Problem: temperature of maximum current in a fine-grained string

I model a vertical polysilicon string as grain interiors in series with N = 100 identical grain boundaries (assumed number). Each boundary has a barrier E = 60 meV. The voltage across the whole string is held at V = 0.5 V. The gates hold the carrier density n in the grains fixed, and neither n nor E varies with temperature.

At T₀ = 300 K I take these assumed values:
- total grain resistance Rg₀ = 2 × 10⁵ Ω, with Rg ∝ T^m and m = 1.5
- total boundary resistance Rb₀ = 3 × 10⁵ Ω

At what temperature T* is the string current largest, and how large is it there?

Solution

1. Boundary law. I take the carriers in the grains as a Maxwellian gas of effective mass M, and I let those with enough energy normal to the boundary cross it. For a boundary of area A, the one-way current at zero bias is

q n A √(kT/2πM) exp(−E/kT).

A drop v lowers the barrier by qv/2 in one direction and raises it by qv/2 in the other. The net current is therefore

I = 2 q n A √(kT/2πM) exp(−E/kT) sinh(qv/2kT).

For qv/2kT ≪ 1 I replace the sinh by its argument, and the resistance of one boundary is

r = v/I = √(2πMkT) exp(E/kT) / (q² n A).

Hence Rb = N r ∝ T^(1/2) exp(E/kT).

2. Stationary point. At fixed V the current V/(Rg + Rb) is largest where R = Rg + Rb is smallest. Differentiating,

T dR/dT = m Rg − (E/kT − 1/2) Rb.

Setting this to zero gives

m Rg = (E/kT − 1/2) Rb.

3. Why it is a maximum of the current. I write x = E/kT and Q = (x − 1/2) Rb/(m Rg), with m > 0. For x > 1/2,

d ln Q/d ln T = 1/2 − m − x − x/(x − 1/2) < 0.

Q falls from infinity at T → 0 to zero at x = 1/2, so it passes through 1 once. R falls before that point and rises after it. For x ≤ 1/2 both terms of T dR/dT are non-negative and the first is positive, so R keeps rising. The stationary point is the single minimum of R.

4. Numbers. With t = T/T₀ and x₀ = E/kT₀ = 2.32, the condition reads

m Rg₀ t^m = (x₀/t − 1/2) Rb₀ t^(1/2) exp[x₀(1/t − 1)].

I solve it numerically: t = 1.143, so T* = t T₀ = 343 K.

At T*:
- kT* = 29.6 meV, so E/kT* = 2.03
- Rg = 2.45 × 10⁵ Ω
- Rb = 2.40 × 10⁵ Ω

Both sides of the condition agree: m Rg = 3.67 × 10⁵ Ω and (E/kT* − 1/2) Rb = 3.67 × 10⁵ Ω.

The current is I(T*) = V/(Rg + Rb) = 1.03 × 10⁻⁶ A, against 1.00 × 10⁻⁶ A at T₀, a gain of 3.2 %.

The string current I is plotted against temperature, with V = 0.5 V, E = 60 meV, m = 1.5 and the resistances at T₀ held at Rg₀ = 2 × 10⁵ Ω and Rb₀ = 3 × 10⁵ Ω. It climbs steeply on the cold side, passes through a broad maximum at the marked T*, and falls more gently on the hot side.

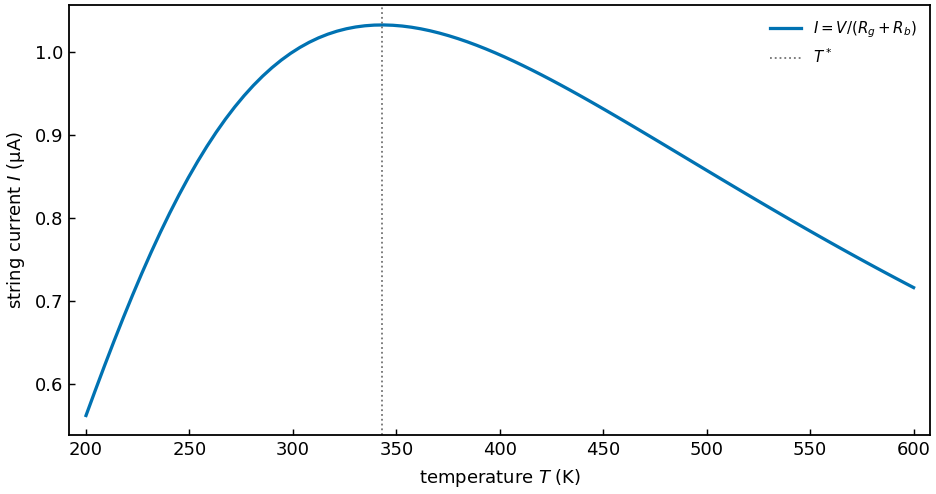

5. Low-bias check. The drop per boundary is v = V Rb/(N R). This gives qv/2kT = 0.058 at T₀ and 0.042 at T*. At the larger of these, sinh(qv/2kT) exceeds its argument by 0.056 %, which supports the linear law of step 1.

Answer: for this model string the current peaks at T* = 343 K, with I = 1.03 × 10⁻⁶ A.